## Appendix: Spin splitting and spin-polarised carrier statistics in a dilute magnetic semiconductor

### Premises and conventions

The system is a crystal of Zn₁₋ₓCoₓO in which a fraction $x$ of the cation sites carries a localised spin $S=3/2$. The field $B>0$ points along $z$. Spin operators are dimensionless, $\mu_B>0$, and the Zeeman energies are $g\mu_B B S_z$ for a Co spin and $g^*\mu_B B s_z$ for a conduction electron, with $s_z=\pm1/2$. The derivation rests on these premises:

1. A carrier at $\mathbf r$ interacts with the Co spins through $H_{ex}=-\sum_i J(\mathbf r-\mathbf R_i)\,\mathbf S_i\cdot\mathbf s$.
2. Each $\mathbf S_i$ is replaced by its thermal average (mean field), and the random Co distribution by its average over all cation sites (virtual crystal).
3. Single-ion anisotropy and the action of the carriers on the Co spins are left out.
4. The conduction band is parabolic and isotropic with mass $m^*$, and Landau quantisation is left out.
5. Carriers and Co spins share the temperature $T$.

### Effective concentration

Sites are occupied independently, and each has $z$ nearest cation neighbours. Co ions with at least one Co neighbour are taken to be locked antiferromagnetically and to contribute no moment. A given Co ion has no Co neighbour with probability $(1-x)^z$, so the concentration of responding spins is

$$x_{\rm eff}=x(1-x)^z. \tag{1}$$

### Magnetisation of the Co spins

For an independent spin, let $u=g\mu_BB/kT$. The partition function is a geometric sum,

$$Z=\sum_{M=-S}^{S}e^{-Mu}=\frac{\sinh[(S+\tfrac12)u]}{\sinh(u/2)} .$$

Since $\langle S_z\rangle=-\,d\ln Z/du$,

$$\langle S_z\rangle=-(S+\tfrac12)\coth[(S+\tfrac12)u]+\tfrac12\coth(u/2).$$

With $y=Su$ this reads $\langle S_z\rangle=-S\,B_S(y)$, where

$$B_S(y)=\frac{2S+1}{2S}\coth\frac{(2S+1)y}{2S}-\frac1{2S}\coth\frac{y}{2S}. \tag{2}$$

The minus sign expresses that, for $g>0$, the spin points against the field.

The remaining coupling between distant Co spins is described by a mean energy $K\langle S_z\rangle S_z$ with $K>0$. Then $u=(g\mu_BB+K\langle S_z\rangle)/kT$. At small $u$, equation (2) gives $B_S\to(S+1)y/3S$, hence $\langle S_z\rangle=-S(S+1)u/3$. Solving for the average,

$$\langle S_z\rangle=-\frac{S(S+1)\,g\mu_BB}{3k(T+T_0)},\qquad T_0=\frac{K\,S(S+1)}{3k}.$$

At low field the coupling therefore replaces $T$ by $T+T_0$. As a further premise, the same replacement is made at every field:

$$\langle S_z\rangle=-S\,B_S(y),\qquad y=\frac{g\mu_BSB}{k(T+T_0)}. \tag{3}$$

This form has the derived low-field slope and saturates at $-S$.

### Splitting of the conduction band

Because the Co spins have no preferred direction other than $z$, their transverse averages vanish. The averaged interaction is

$$H_{ex}=-x_{\rm eff}\langle S_z\rangle s_z\sum_{\mathbf R}J(\mathbf r-\mathbf R),$$

with the sum over all cation sites. To first order, its effect on the band edge is its expectation value in the edge Bloch function $\psi_c$, normalised in the crystal volume $V$. There are $N_0V$ cation sites, and the integral is taken to be the same for each. Defining

$$\alpha=V\int|\psi_c(\mathbf r)|^2J(\mathbf r)\,d^3r,$$

and using this value for all occupied states near the edge, one finds $H_{ex}=-x_{\rm eff}N_0\alpha\langle S_z\rangle s_z$. Inserting (3) and adding the Zeeman term gives $H=\Delta E\,s_z$, with

$$\boxed{\Delta E=x_{\rm eff}N_0\alpha\,S\,B_S(y)+g^*\mu_BB} \tag{4}$$

The edges lie at $E_{\uparrow,\downarrow}=E_c\pm\Delta E/2$. Below, $\Delta E>0$, so that spin down is lower; for $\Delta E<0$ the arrows are interchanged.

**Heavy holes.** Consider a band-edge pair $|J=3/2,\,J_z=\pm3/2\rangle$ quantised along $B$ and separated from the other valence states. Each member is a product of an orbital with $L_z=\pm1$ and a spin with $s_z=\pm1/2$, so $s_z$ is diagonal in the pair. With $\beta$ defined as $\alpha$ was, but with the valence orbital, the same steps give the exchange splitting

$$\Delta E_{hh}=x_{\rm eff}N_0|\beta|\,S\,B_S(y). \tag{5}$$

### Carrier densities at any degeneracy

Each spin branch contains $d^3k/(2\pi)^3$ states per volume. Let $\eta=(\mu-E_c)/kT$ and $\delta=\Delta E/2kT$, where $\mu$ is the chemical potential. With the substitution $\varepsilon=\hbar^2k^2/2m^*kT$, the Fermi–Dirac distribution gives

$$n_{\downarrow,\uparrow}=\frac{N_c}{2}F_{1/2}(\eta\pm\delta),\qquad N_c=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}, \tag{6}$$

$$F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt\varepsilon\,d\varepsilon}{1+e^{\varepsilon-\eta}} .$$

The upper sign belongs to spin down. The polarisation is defined as $P=(n_\downarrow-n_\uparrow)/n$ with $n=n_\downarrow+n_\uparrow$.

### Nondegenerate carriers

If $\eta+\delta\ll-1$, the 1 in the denominator can be dropped for both branches. The integral $\int_0^\infty\sqrt\varepsilon\,e^{-\varepsilon}d\varepsilon=\sqrt\pi/2$ then gives $F_{1/2}(\eta\pm\delta)=e^{\eta\pm\delta}$. The sum and the normalised difference of the two densities are

$$\boxed{n=N_c\cosh\!\left(\frac{\Delta E}{2kT}\right)e^{(\mu-E_c)/kT},\qquad P=\tanh\!\left(\frac{\Delta E}{2kT}\right)} \tag{7}$$

The effective density of states, referred to the unsplit edge $E_c$, is thus multiplied by $\cosh(\Delta E/2kT)$. At fixed $n$ the chemical potential falls by $kT\ln\cosh(\Delta E/2kT)$ relative to the unsplit band.

### Degenerate carriers

Now let the carrier distribution be a step at the Fermi energy $E_F$, with $\Delta E$ held at its value from (4). An occupied branch fills a sphere of radius $k_\sigma$ and holds $n_\sigma=k_\sigma^3/6\pi^2$. Therefore

$$E_F-E_\sigma=\frac{\hbar^2}{2m^*}(6\pi^2n_\sigma)^{2/3}.$$

The unsplit gas of the same density has $n_\sigma=n/2$ and the Fermi energy, measured from $E_c$,

$$E_{F0}=\frac{\hbar^2}{2m^*}(3\pi^2n)^{2/3}.$$

With $n_{\downarrow,\uparrow}=n(1\pm P)/2$, the filling depths are $E_F-E_{\downarrow,\uparrow}=E_{F0}(1\pm P)^{2/3}$. Subtracting them while both branches are occupied yields

$$(1+P)^{2/3}-(1-P)^{2/3}=\frac{\Delta E}{E_{F0}}. \tag{8}$$

The left side has the derivative $\tfrac23[(1+P)^{-1/3}+(1-P)^{-1/3}]>0$ for $0\le P<1$. It rises from 0 at $P=0$ to $2^{2/3}$ at $P=1$, so (8) has one solution for each smaller splitting. Its initial slope is $4/3$, which gives $P\simeq3\Delta E/4E_{F0}$ for $\Delta E\ll E_{F0}$.

If all carriers are in the lower branch, then $E_F-E_\downarrow=2^{2/3}E_{F0}$. The upper branch is empty when $E_F\le E_\uparrow=E_\downarrow+\Delta E$. Full polarisation therefore requires

$$\boxed{\Delta E\ge2^{2/3}E_{F0}\quad\Longleftrightarrow\quad n\le n_{\rm full}=\frac{(2m^*\Delta E)^{3/2}}{6\pi^2\hbar^3}} \tag{9}$$

### Numerical illustration: Zn₀.₉₈Co₀.₀₂O

Take $x=$ 0.02, $S=3/2$ and $B=$ 1 T. The model parameters are all assumed: $z=$ 12, $T_0=$ 1 K, $g=$ 2, $g^*=$ 2, $N_0\alpha=$ 0.2 eV and $m^*/m_e=$ 0.3. The results below belong to this model. Equation (1) gives $x_{\rm eff}=$ 0.0157.

Two electron gases are considered: a dilute one with $n=$ 10¹⁴ cm⁻³ at 5 K, and a dense one with $n=$ 10¹⁷ cm⁻³ at 2 K.

| Quantity | Dilute gas | Dense gas |
|---|---|---|
| $y$ | 0.336 | 0.672 |
| $B_{3/2}(y)$ | 0.184 | 0.353 |
| Exchange part of $\Delta E$ (meV) | 0.866 | 1.66 |
| Zeeman part of $\Delta E$ (meV) | 0.116 | 0.116 |
| $\Delta E$ (meV) | 0.982 | 1.78 |
| $\Delta E/\mu_BB$ | 17.0 | 30.8 |

The last row is the effective $g$-factor, to be compared with the assumed $g^*=$ 2.

**Dilute gas.** Here $\Delta E/2kT=$ 1.14. Equation (7) gives $P=$ 0.814 and multiplies $N_c$ by 1.72. The Zeeman term alone would give $P=$ 0.134. From (7), $\eta+\delta=$ −3.89; inserting this chemical potential into (6) reproduces both $n$ and $P$ to within 2 percent.

Equation (7), $P=\tanh(\Delta E/2kT)$, is plotted against the field for the dilute gas at 5 K and $x=$ 0.02, once with the full splitting (4) and once with the Zeeman term alone; the other model parameters keep the values above. With the exchange term the polarisation rises steeply and is nearly complete well before the end of the plotted range, whereas the Zeeman term alone leaves the gas only partly polarised even at the highest field shown.

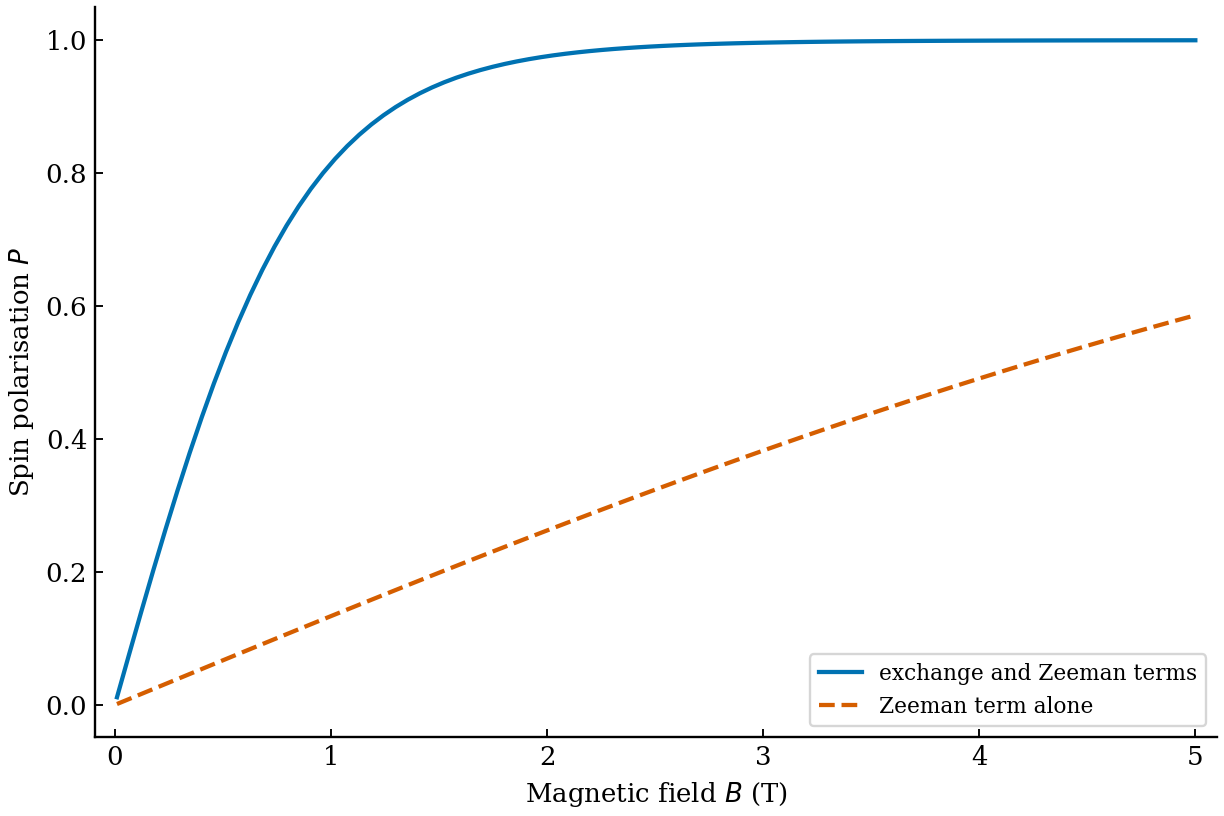

**Dense gas.** Here $E_{F0}=$ 2.62 meV, so full polarisation would need a splitting of 4.16 meV. The available splitting is smaller, and (8) gives partial polarisation, $P=$ 0.500. Evaluating (6) at 2 K with the Fermi energy of the step distribution gives $P=$ 0.496. By (9), the same splitting fully polarises a gas with a step distribution up to $n_{\rm full}=$ 2.80 × 10¹⁶ cm⁻³.